Dear colleague,

In the model below, flat insulating voids that cover 10 percent of a copper bond raise the mean resistance of the pad pair by 0.849 percent. The worked problem derives this result.

PROBLEM

Two square copper pads, each 5000 nm on a side and 1000 nm thick, are bonded face to face. The bond plane contains flat circular voids of radius a = 200 nm. Averaged over an array of such pads, they cover f = 10 percent of the bond area. A current I = 0.01 A enters through one outer face and leaves through the other.

Take the following model:
• The metal is ohmic and uniform, with an assumed resistivity ρ = 20 Ω nm.
• The voids are insulating and have zero thickness. The rest of the bond plane conducts like the metal.
• The side walls are insulating and the two outer faces are equipotentials.
• The interaction is weak: each void sees the field of an unbounded, void-free metal, undisturbed by other voids, side walls or outer faces.

Find the mean added resistance and the mean added voltage. Would a resistance measurement that resolves changes of 1 percent detect the voids, if the resistance of a void-free pad pair is known?

SOLUTION

1. From void to voltage

Let z be the height above the bond plane, L the combined thickness of the two pads and A the pad area. The potential φ obeys Laplace's equation, and the current density is −(1/ρ)∇φ. I choose the current to flow towards −z, so that φ rises with z. Without voids its gradient is G = ρI/A.

Both z and φ are harmonic in the metal. Green's second identity therefore says that the integral of z ∂φ/∂n − φ ∂z/∂n over the whole metal surface vanishes, where n is the outward normal. The contributions are:
• The outer faces, at z = ±L/2, give ρIL − VA, where V is the voltage between them.
• The side walls give zero, since both normal derivatives vanish there.
• The void faces give the sum over voids of ∫[φ] dS, where [φ] is the potential just above a void minus that just below it.

Hence

V = ρIL/A + (1/A) Σ ∫[φ] dS.

The first term is the voltage of the void-free pads. The second is the added voltage, so we need the potential jump across one void.

2. The potential jump across one void

Put the origin at the void's centre and let r be the distance from its axis. Use oblate spheroidal coordinates ζ ≥ 0 and −1 ≤ μ ≤ 1, defined by

z = aζμ,  r² = a²(1 + ζ²)(1 − μ²).

The void is the surface ζ = 0, with μ > 0 on its upper face and μ < 0 on its lower face. In these coordinates Laplace's equation for an axially symmetric potential reads

∂/∂ζ[(1 + ζ²) ∂φ/∂ζ] + ∂/∂μ[(1 − μ²) ∂φ/∂μ] = 0.

The undisturbed potential is Gz = Gaμζ, which suggests the trial form φ = Gaμ F(ζ). Substitution gives

d/dζ[(1 + ζ²) dF/dζ] = 2F,

whose general solution is F = Bζ + C(1 + ζ arctan ζ).

Two conditions fix the constants. No current crosses the void, so dF/dζ = 0 at ζ = 0, which gives B = 0. Far away φ must approach Gz, so F/ζ must approach 1. Since arctan ζ approaches π/2, this gives C = 2/π. Thus

φ = (2Ga/π) μ (1 + ζ arctan ζ).

On the two faces, μ = ±√(1 − r²/a²). The potential jump is therefore

[φ] = (4G/π) √(a² − r²).

It is largest at the centre and vanishes at the rim. Integrating over the disc,

∫[φ] dS = (4G/π) ∫₀ᵃ √(a² − r²) 2πr dr = 8Ga³/3.

3. The equivalent copper length

If N is the mean number of voids per pad pair, then Nπa² = fA. The mean added voltage is

ΔV = (N/A)(8Ga³/3) = G · 8fa/(3π).

A void-free piece of copper with the same cross-section and length δ has the voltage Gδ. The voids therefore act as an extra copper length

δ = 8fa/(3π),

and the added resistance is ΔR = ρδ/A.

4. Numbers

The extra length is

δ = 8 × 0.100 × 200 nm/(3π) = 17.0 nm.

The pad area is A = (5000 nm)² = 2.50 × 10⁷ nm², and the combined thickness is L = 2 × 1000 nm = 2000 nm. The void-free resistance is

R₀ = ρL/A = 20 Ω nm × 2000 nm / (2.50 × 10⁷ nm²) = 1.60 mΩ.

The voids add

ΔR = ρδ/A = 20 Ω nm × 17.0 nm / (2.50 × 10⁷ nm²) = 13.6 µΩ.

At the stated current the added voltage is

ΔV = IΔR = 0.01 A × 13.6 µΩ = 0.136 µV.

The relative change is ΔR/R₀ = δ/L = 0.849 percent. This is below the stated resolution of 1 percent, so the measurement would not detect the mean effect of the voids. In this model the coverage at which the change equals the resolution follows from δ = L × 1 percent:

f = 3πL × 1 percent/(8a) = 11.8 percent.

5. Why the resistance barely responds

Suppose instead that the insulating regions were pillars running through the full thickness of both pads. The current would then be confined to the area (1 − f)A over the whole length L, and the resistance would rise by the fraction f/(1 − f), which is 11.1 percent here. That is 13.1 times the rise caused by the flat voids.

A flat void leaves the metal above and below it available to the current. Its disturbance of the potential falls off with distance: for large ζ, F − ζ approaches 2/(3πζ²). The added length is set by the void radius, not by the pad thickness, and since 8/(3π) is less than 1, δ is smaller than fa.

The same far field shows how strongly one void acts on another. At a distance r in the bond plane much larger than a, a void raises the gradient by the fraction 2a³/(3πr³). The square root of the bond area per void is d = a√(π/f) = 1120 nm. For one neighbour at that distance the leading term is 0.121 percent.

For your void maps, this means that coverage alone does not determine the added resistance. At fixed coverage, halving the void radius halves δ, even though the number of voids is four times as large.

The lines fan out from the origin, steeper for larger voids. They show the relative change ΔR/R₀ against the coverage f for void radii of 100 nm, 200 nm and 400 nm, with each pad 1000 nm thick. The largest voids reach the resolution of 1 percent at a coverage of 5.89 percent and the middle ones at 11.8 percent, while the smallest stay below it over the whole range shown.

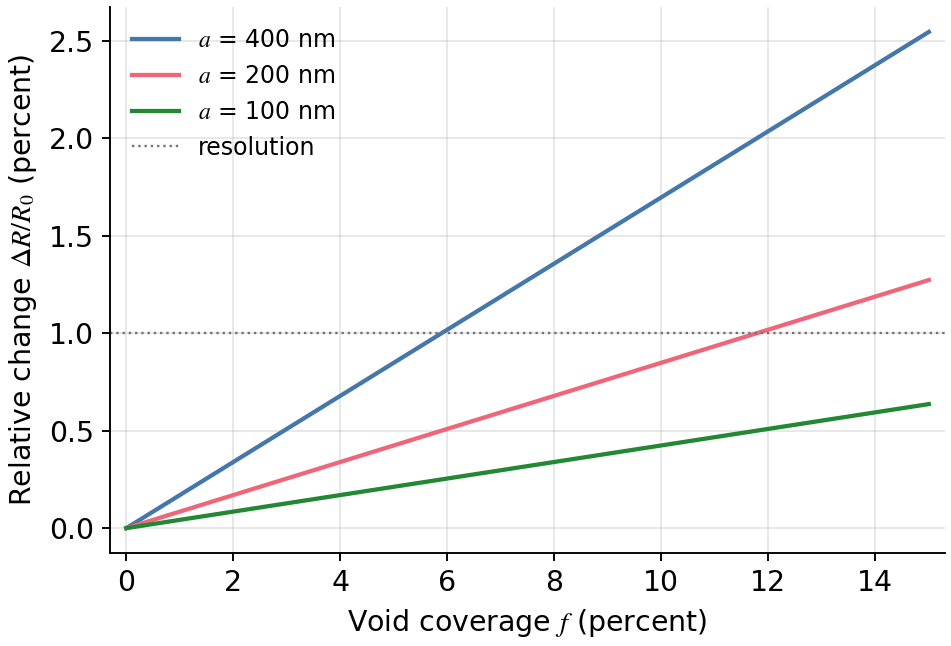

